## How do I get the mask-loss limit from two measurements?

I'm etching oxide in a cyclic fluorocarbon process with a carbon mask. Each cycle removes the same oxide thickness and adds the same net deposit thickness to the mask, which starts bare. I assume that the deposit attenuates the mask loss exponentially. These data are made for the exercise and rounded as measurements would be:

| Quantity | Cycles | Value (nm) | Standard uncertainty (nm) |
|---|---|---|---|
| Carbon lost, $E_n$ | 20 | 3.9 | 0.05 |
| Carbon lost, $E_{2n}$ | 40 | 5.3 | 0.05 |
| Deposit on mask, $H$ | 40 | 4.0 | 0.1 |
| Oxide removed, $R$ | 40 | 20.0 | 0.2 |

The carbon loss excludes the deposit, and the errors are independent. What are the initial loss per cycle, the attenuation length and the limit of the mask loss? What happens to the selectivity?

---

## Answer

**Model.** Let $e_0$ be the carbon loss in the first cycle, $g$ the deposit gained per cycle and $L$ the attenuation length. The deposit thickness at the start of a cycle sets the loss in that cycle, so the first $N$ cycles have thicknesses $0,g,\dots,(N-1)g$. With $x=g/L$ and $q=e^{-x}$,

$$E_N=e_0\sum_{k=0}^{N-1}q^k=e_0\frac{1-q^N}{1-q}.$$

For $g,L>0$ we have $0<q<1$, so $E_N$ stays below its limit $E_\infty=e_0/(1-q)$.

**Inversion.** Doubling the number of cycles cancels $e_0$:

$$\frac{E_{2n}}{E_n}=1+q^n,\qquad u\equiv q^n=\frac{E_{2n}-E_n}{E_n}.$$

The data give $u=$ 0.359, which lies between 0 and 1 as the model requires. Then

$$x=-\frac{\ln u}{n},\quad E_\infty=\frac{E_n}{1-u},\quad e_0=(1-q)E_\infty,\quad L=\frac{H}{2nx}.$$

**Errors.** To first order,

$$du=\frac{dE_{2n}-(1+u)\,dE_n}{E_n},\qquad dx=-\frac{du}{nu},$$

$$dE_\infty=\frac{dE_{2n}-2u\,dE_n}{(1-u)^2}.$$

With the same uncertainty $\sigma$ for both losses,

$$\sigma_x=\frac{\sigma\sqrt{1+(1+u)^2}}{nuE_n},\qquad \sigma_{E_\infty}=\frac{\sigma\sqrt{1+4u^2}}{(1-u)^2}.$$

Since $H$ is independent of the losses, $(\sigma_L/L)^2=(\sigma_H/H)^2+(\sigma_x/x)^2$.

For $e_0$, the errors of $x$ and $E_\infty$ are correlated, so collect the coefficients of each reading first. From $de_0=(1-q)\,dE_\infty+qE_\infty\,dx$,

$$c_1=\frac{\partial e_0}{\partial E_n}=-\frac{2u(1-q)}{(1-u)^2}+\frac{q(1+u)}{nu(1-u)},$$

$$c_2=\frac{\partial e_0}{\partial E_{2n}}=\frac{1-q}{(1-u)^2}-\frac{q}{nu(1-u)},$$

and $\sigma_{e_0}=\sigma\sqrt{c_1^2+c_2^2}$.

**Selectivity.** Define it as oxide removed divided by carbon lost. With $a=R/(2n)$ removed per cycle,

$$S_N=\frac{aN}{E_N}=\frac{bN}{1-q^N},\qquad b=\frac{a}{E_\infty}.$$

The excess over a straight line, $S_N-bN=bNq^N/(1-q^N)$, tends to zero. The selectivity therefore approaches the line $bN$ from above. Its slope has $(\sigma_b/b)^2=(\sigma_R/R)^2+(\sigma_{E_\infty}/E_\infty)^2$.

The selectivity $S_N$ lies well above the line $bN$ in the early cycles and closes in on it as the deposit builds up. Both are drawn against the number of cycles with the values from the data, $x=$ 0.0512 and $b=$ 0.0822 per cycle. At the last measurement, after 40 cycles, the gap is still visible, and what lies beyond is the model's extrapolation.

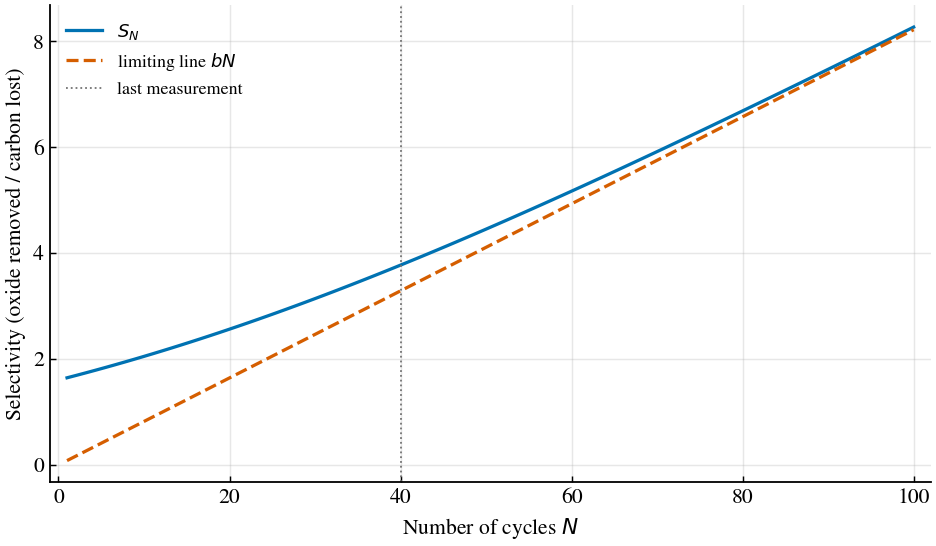

**Results.**

| Parameter | Value | Standard uncertainty |
|---|---|---|
| $x=g/L$ | 0.0512 | 0.0030 |
| $e_0$ (nm) | 0.304 | 0.011 |
| $L$ (nm) | 1.95 | 0.12 |
| $E_\infty$ (nm) | 6.08 | 0.15 |
| $b$ (per cycle) | 0.0822 | 0.0022 |

The factor $(1-u)^{-2}$ shows where the limit is hard to infer: as $E_{2n}$ approaches $2E_n$, $u$ approaches 1 and $\sigma_{E_\infty}$ diverges at fixed $\sigma$.